# Appendix A. The Efimov attraction in the Born–Oppenheimer approximation

## A.1 Premises

Two identical particles of mass $M$, at $\mathbf r_1$ and $\mathbf r_2$, and one particle of mass $m$, at $\mathbf r_3$, move nonrelativistically in three dimensions. Four premises define the model.

1. **Zero-range heavy–light interaction.** The light particle is free except where a distance $d_i=|\mathbf r_3-\mathbf r_i|$ vanishes. There the wave function obeys the Bethe–Peierls condition
$$\Psi=A_i\left(\frac1{d_i}-\frac1a\right)+o(1),\qquad d_i\to0. \tag{A1}$$
The limit is taken with the pair's centre of mass and the other heavy particle held fixed, and $A_i$ depends on these positions alone. The scattering length $a$ is positive when an isolated pair has the bound state $e^{-d_i/a}/d_i$. Resonance means $1/a=0$.

2. **Statistics.** The heavy particles are in the same internal state. Under $\mathbf r_1\leftrightarrow\mathbf r_2$, the function $\Psi$ is therefore even for bosons and odd for fermions.

3. **Short-distance cutoff.** The heavy particles do not interact at separations above a length $R_0$, and $\Psi$ vanishes at separation $R_0$ (a hard wall).

4. **Born–Oppenheimer approximation.** For $m\ll M$, the light particle is taken to stay in the bound state that it has when the heavy particles are held fixed. Section A.2 specifies the terms that this omits.

## A.2 Separation of the motions

Introduce the Jacobi vectors

$$\mathbf R=\mathbf r_1-\mathbf r_2,\qquad \mathbf r=\mathbf r_3-\tfrac12(\mathbf r_1+\mathbf r_2).$$

The reduced mass for $\mathbf R$ is $M/2$, and that for $\mathbf r$ is $\mu=2Mm/(2M+m)$. With the total centre of mass at rest, the Schrödinger equation away from the contact points is

$$\left[-\frac{\hbar^2}{M}\nabla_R^2-\frac{\hbar^2}{2\mu}\nabla_r^2\right]\Psi=E\Psi. \tag{A2}$$

The zero of energy is that of three separated particles at rest.

Premise 4 consists of three operations. First, $\mu$ is replaced by $m$, its limit for $m/M\to0$. Second, (A1) is imposed at fixed $\mathbf R$, since in that limit the centre of mass of a heavy–light pair lies on the heavy particle. Third, we write

$$\Psi=F(\mathbf R)\,\phi_{\mathbf R}(\mathbf r),$$

with $\phi_{\mathbf R}$ normalised, and omit the terms in which $\nabla_R$ acts on $\phi_{\mathbf R}$. Equation (A2) then splits into

$$-\frac{\hbar^2}{2m}\nabla_r^2\,\phi_{\mathbf R}=V(R)\,\phi_{\mathbf R}, \tag{A3}$$

$$\left[-\frac{\hbar^2}{M}\nabla_R^2+V(R)\right]F=EF. \tag{A4}$$

The eigenvalue $V(R)$ of the light particle is thus the potential in which the heavy particles move.

## A.3 The light particle between two fixed centres

For a bound state put $V=-\hbar^2\kappa^2/2m$ with $\kappa>0$. Equation (A3) becomes $(\nabla_r^2-\kappa^2)\phi=0$ away from the centres $\mathbf r=\pm\mathbf R/2$. The decaying solutions with the singularities allowed by (A1) are

$$\phi=c_1\frac{e^{-\kappa d_1}}{d_1}+c_2\frac{e^{-\kappa d_2}}{d_2}.$$

There are no others: subtracting these two terms from any such solution leaves a regular, decaying solution in all space, which vanishes because $-\nabla^2+\kappa^2$ is a positive operator.

Near the first centre $d_2\to R$, so

$$\phi=\frac{c_1}{d_1}-\kappa c_1+c_2\frac{e^{-\kappa R}}{R}+O(d_1).$$

By (A1), the constant term must equal $-c_1/a$. Together with the same condition at the second centre this gives

$$\begin{pmatrix}\kappa-1/a&-e^{-\kappa R}/R\\-e^{-\kappa R}/R&\kappa-1/a\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}=0.$$

The determinant vanishes for $c_2=\pm c_1$ with

$$\kappa\mp\frac{e^{-\kappa R}}{R}=\frac1a. \tag{A5}$$

To count the solutions, set $w=\kappa R$, so that $w\mp e^{-w}=R/a$. For $w>0$ both left-hand sides increase monotonically and without bound. The even one, $w-e^{-w}$, starts from $-1$, so there is one even state if $R/a>-1$. The odd one, $w+e^{-w}$, starts from $+1$, so an odd state requires $R/a>1$. For $R<|a|$ the even state is therefore the single bound state, whatever the sign of $a$, and we take it for $\phi_{\mathbf R}$.

Its equation can be rewritten as $(w-R/a)\,e^{\,w-R/a}=e^{-R/a}$. In terms of the principal branch of the Lambert function, defined by $W(x)e^{W(x)}=x$, the solution is

$$\kappa(R)=\frac1a+\frac{W(e^{-R/a})}{R}.$$

At resonance $\kappa R$ equals the constant $\Omega=W(1)$, the root of

$$\Omega e^{\Omega}=1,$$

which is $\Omega=$ 0.5671. Near resonance, differentiation of $w-e^{-w}=R/a$ gives $dw/d(R/a)=1/(1+e^{-w})$. Since $e^{-\Omega}=\Omega$,

$$\kappa R=\Omega+\frac{1}{1+\Omega}\frac Ra+O\!\left(\frac{R^2}{a^2}\right).$$

Squaring gives the potential:

$$V(R)=-\frac{\hbar^2\Omega^2}{2mR^2}\left[1+\frac{2}{\Omega(1+\Omega)}\frac Ra+O\!\left(\frac{R^2}{a^2}\right)\right].$$

For $R\ll|a|$, and at resonance for every $R$, it reduces to the Efimov attraction

$$\boxed{V(R)=-\frac{\hbar^2\Omega^2}{2mR^2}.} \tag{A6}$$

## A.4 Motion of the heavy particles

From here on $1/a=0$. Because $V$ is central, we put $F=u(R)\,Y_\ell(\hat{\mathbf R})/R$, where $Y_\ell$ is a spherical harmonic of degree $\ell$.

Exchanging the heavy particles sends $\mathbf R\to-\mathbf R$ and leaves $\mathbf r$ fixed. It swaps $d_1$ and $d_2$, so the even state $\phi_{\mathbf R}$ is unchanged, while $Y_\ell$ acquires the factor $(-1)^\ell$. By premise 2, bosons have even $\ell$ and fermions have odd $\ell$.

Inserting (A6) in (A4) and multiplying by $M/\hbar^2$ gives

$$-u''+\frac{1}{R^2}\left[\ell(\ell+1)-\frac{\Omega^2M}{2m}\right]u=\frac{ME}{\hbar^2}\,u.$$

The attraction and the centrifugal barrier have the same dependence on $R$, so the sign of their sum is set by $M/m$ and $\ell$. Using $\ell(\ell+1)+\tfrac14=(\ell+\tfrac12)^2$, we obtain

$$-u''-\frac{s_0^2+\frac14}{R^2}\,u=\frac{ME}{\hbar^2}\,u,\qquad u(R_0)=0, \tag{A7}$$

where

$$\boxed{s_0^2=\frac{\Omega^2M}{2m}-\left(\ell+\frac12\right)^2.} \tag{A8}$$

At $E=0$ the trial function $u=R^p$ gives $(p-\tfrac12)^2=-s_0^2$. For $s_0^2>0$ the solutions $R^{1/2\pm is_0}$ oscillate in $\ln R$. The sign of $s_0^2$ also decides whether bound states exist.

### No binding for $s_0^2\le0$

Let $u$ be a real bound-state solution and write $u=\sqrt R\,f$. Then

$$u'^2-\frac{u^2}{4R^2}=Rf'^2+\tfrac12(f^2)'.$$

Multiply (A7) by $u$ and integrate by parts. The boundary terms vanish at the wall and at infinity, leaving

$$\frac{ME}{\hbar^2}\int_{R_0}^\infty u^2\,dR=\int_{R_0}^\infty\left(Rf'^2-\frac{s_0^2}{R}f^2\right)dR.$$

For $s_0^2\le0$ the right-hand side is non-negative. No state of negative energy exists, whatever the value of $R_0$.

### A geometric spectrum for $s_0^2>0$

Take $s_0>0$, and put $E=-\hbar^2q^2/M$ and $z=qR$. Equation (A7) becomes

$$z^2\frac{d^2f}{dz^2}+z\frac{df}{dz}-(z^2-s_0^2)f=0. \tag{A9}$$

This is the modified Bessel equation of order $is_0$, and its decaying solution is $K_{is_0}(z)$. The wall selects the energies

$$E_n=-\frac{\hbar^2z_n^2}{MR_0^2},\qquad K_{is_0}(z_n)=0. \tag{A10}$$

To locate the small zeros, use $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\pi\nu)$, the leading term $I_\nu\simeq(z/2)^\nu/\Gamma(1+\nu)$, and $|\Gamma(1+is_0)|^2=\pi s_0/\sinh\pi s_0$. These give

$$K_{is_0}(z)=-\sqrt{\frac{\pi}{s_0\sinh\pi s_0}}\;\sin\left(s_0\ln\frac z2-\theta\right)+O(z^2),$$

with $\theta=\operatorname{Im}\ln\Gamma(1+is_0)$. We label each zero by the integer $n$ for which the argument of the sine is near $-n\pi$:

$$z_n\simeq2\,e^{(\theta-n\pi)/s_0},\qquad z_n\ll1. \tag{A11}$$

There are thus infinitely many bound states, accumulating at $E=0$, with

$$\lim_{n\to\infty}\frac{E_n}{E_{n+1}}=\lambda^2,\qquad \lambda=e^{\pi/s_0}. \tag{A12}$$

The cutoff fixes the energy scale but drops out of the ratios. By (A10), every level falls as $-1/R_0^2$ when $R_0\to0$, and its decay length $1/q_n=R_0/z_n$ shrinks to zero. The spectrum then has no lower bound: the system collapses.

### The critical mass ratio

By (A8), binding and collapse in the channel $\ell$ occur when $M/m$ exceeds

$$\left(\frac Mm\right)_c=\frac{2(\ell+\frac12)^2}{\Omega^2}. \tag{A13}$$

The lowest channel open to identical fermions is $\ell=1$, for which

$$\boxed{\left(\frac Mm\right)_c=\frac{9}{2\Omega^2}.}$$

The Born–Oppenheimer threshold for heavy fermions is therefore $M/m=$ 13.99. Below it, no odd channel of the model has a bound state.

## A.5 Test of the Born–Oppenheimer premise

At resonance and zero energy, the problem with the wall removed can be solved without premise 4. For $i=1,2$, with $j$ the other heavy particle, define

$$\mathbf x_i=\sqrt{\frac{Mm}{M+m}}\,(\mathbf r_3-\mathbf r_i),\qquad \mathbf y_i=\sqrt{\frac{M(M+m)}{2M+m}}\left(\mathbf r_j-\frac{M\mathbf r_i+m\mathbf r_3}{M+m}\right).$$

In either set the kinetic energy is $-\tfrac12\hbar^2(\nabla_x^2+\nabla_y^2)$. Write $x_i=\rho\sin\alpha_i$ and $y_i=\rho\cos\alpha_i$, where the hyperradius $\rho$ is common to both sets. We seek $\Psi=\Phi_1+\eta\,\Phi_2$, with $\eta=+1$ for bosons, $\eta=-1$ for fermions, and

$$\Phi_i=\rho^{-2+i\sigma}\,\frac{g(\alpha_i)}{\sin2\alpha_i}\,Y_\ell(\hat{\mathbf y}_i).$$

The exponent $\sigma$ governs the oscillation in $\ln\rho$ and is the counterpart of $s_0$.

The free equation requires that $\partial_x^2+\partial_y^2-\ell(\ell+1)/y^2$ annihilate $xy\,\Phi\propto\rho^{i\sigma}g$. In the polar coordinates $(\rho,\alpha)$ this reads

$$g''=\left[\sigma^2+\frac{\ell(\ell+1)}{\cos^2\alpha}\right]g.$$

Regularity at $y=0$ requires $g(\pi/2)=0$. With $\beta=\pi/2-\alpha$, the solutions for $\ell=0$ and $\ell=1$ are

$$g_0=\sinh\sigma\beta,\qquad g_1=\sigma\cosh\sigma\beta-\tan\alpha\,\sinh\sigma\beta.$$

At the contact point $\mathbf r_3=\mathbf r_1$, the definitions give $\alpha_1=0$, $\hat{\mathbf y}_2=-\hat{\mathbf y}_1$ and $\alpha_2=\delta$, where

$$\cos\delta=\frac{M}{M+m}.$$

Near this point, apart from a common factor,

$$\Psi\propto\frac{g(0)}{2\alpha_1}+\frac{g'(0)}{2}+\eta(-1)^\ell\frac{g(\delta)}{\sin2\delta}+o(1).$$

Condition (A1) with $1/a=0$ makes the constant term vanish, and exchange symmetry then secures the condition at the other contact point. For bosons with $\ell=0$ and fermions with $\ell=1$ we have $\eta(-1)^\ell=1$. Writing $\gamma=\pi/2-\delta$, we find, respectively,

$$\sigma\cosh\frac{\pi\sigma}{2}=\frac{2\sinh\sigma\gamma}{\sin2\delta}, \tag{A14}$$

$$(1+\sigma^2)\sinh\frac{\pi\sigma}{2}=\frac{2\,(\sigma\cosh\sigma\gamma-\tan\delta\,\sinh\sigma\gamma)}{\sin2\delta}. \tag{A15}$$

Three consequences follow.

**Large mass ratio.** For $M/m\to\infty$, $\delta^2\simeq2m/M\to0$. At fixed $\sigma\delta$ the growing exponentials dominate, and both equations reduce to $\sigma\delta=e^{-\sigma\delta}$. Hence $\sigma^2\simeq\Omega^2M/2m$, which is the leading term of (A8).

**Bosons.** The ratio of the right side of (A14) to the left tends to $2\gamma/\sin2\gamma>1$ as $\sigma\to0$, and to zero as $\sigma\to\infty$. A positive root therefore exists at every mass ratio, and the threshold that (A13) gives for $\ell=0$ is an artefact of premise 4.

**Fermions.** Dividing (A15) by $\sigma$ and letting $\sigma\to0$ gives the threshold condition

$$\frac\pi4\sin2\delta+\left(\frac\pi2-\delta\right)\tan\delta=1.$$

Its root in $0<\delta<\pi/4$ corresponds to $M/m=\cos\delta/(1-\cos\delta)=$ 13.607. The Born–Oppenheimer threshold lies 2.8% above this zero-range value.

The Born–Oppenheimer exponent $s_0$ lies below the zero-range exponent $\sigma$ in the figure, which plots both against $M/m$ at $1/a=0$ for bosons ($\ell=0$) and fermions ($\ell=1$), with zero drawn where an exponent is not real. The two fermion curves set in close together, at $M/m=$ 13.61 and 13.99, whereas for bosons $s_0$ vanishes at $M/m=$ 1.55 while $\sigma$ stays positive. The vertical line marks the mass ratio 12.39 of the example in Section A.6.

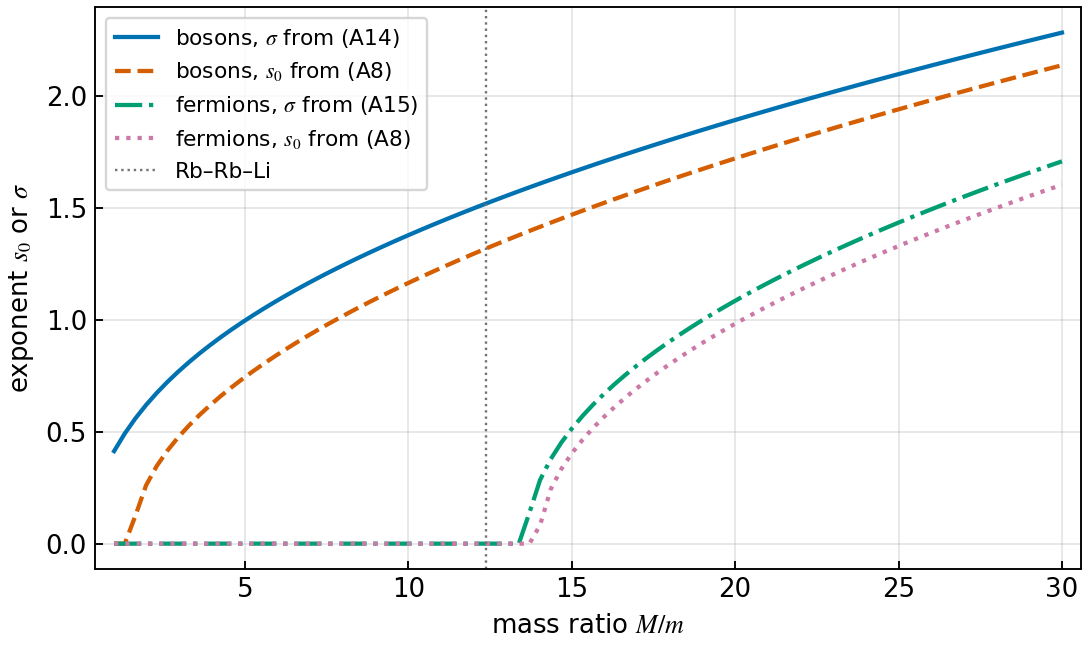

## A.6 Numerical illustration: ⁸⁷Rb–⁸⁷Rb–⁷Li

Take two ⁸⁷Rb atoms as identical bosons with $M=$ 86.909 amu, and one ⁷Li atom with $m=$ 7.016 amu, at $1/a=0$. The wall is placed at an assumed radius $R_0=$ 10 nm, so the energies and lengths below are those of the model.

The mass ratio is 12.39, and $\Omega^2M/2m=$ 1.992. This is less than $25/4$, so by (A8) the channels with $\ell\ge2$ do not bind. For $\ell=0$ we obtain $s_0=$ 1.320, $\theta=$ −0.233 and $\lambda=$ 10.81. Solving (A10) numerically gives the following levels, with $h=2\pi\hbar$.

| $n$ | $z_n$ from (A10) | $z_n$ from (A11) | $-E_n/h$ (Hz) | $1/q_n$ (nm) |
|---|---|---|---|---|
| 1 | 0.1555 | 0.1552 | 2.81 × 10⁴ | 64.3 |
| 2 | 0.01436 | 0.01436 | 240 | 696 |
| 3 | 0.001329 | 0.001329 | 2.05 | 7530 |

The level $n=1$ is the deepest. In the variable $t=\ln z$, (A9) reads $d^2f/dt^2=(z^2-s_0^2)f$. The decaying solution thus has no zero above $z=s_0$, and by Sturm's comparison theorem adjacent zeros differ by a factor of at least $\lambda$. Since $\lambda z_1>s_0$, no zero lies above $z_1$.

The energy ratios are $E_1/E_2=$ 117.3 and $E_2/E_3=$ 116.8, against the limit $\lambda^2=$ 116.8 of (A12).

For the same masses, (A14) gives $\sigma=$ 1.521. The Born–Oppenheimer exponent is thus 13% too small within the zero-range model, and removing premise 4 lowers the length scaling factor from $\lambda=$ 10.8 to $e^{\pi/\sigma}=$ 7.89.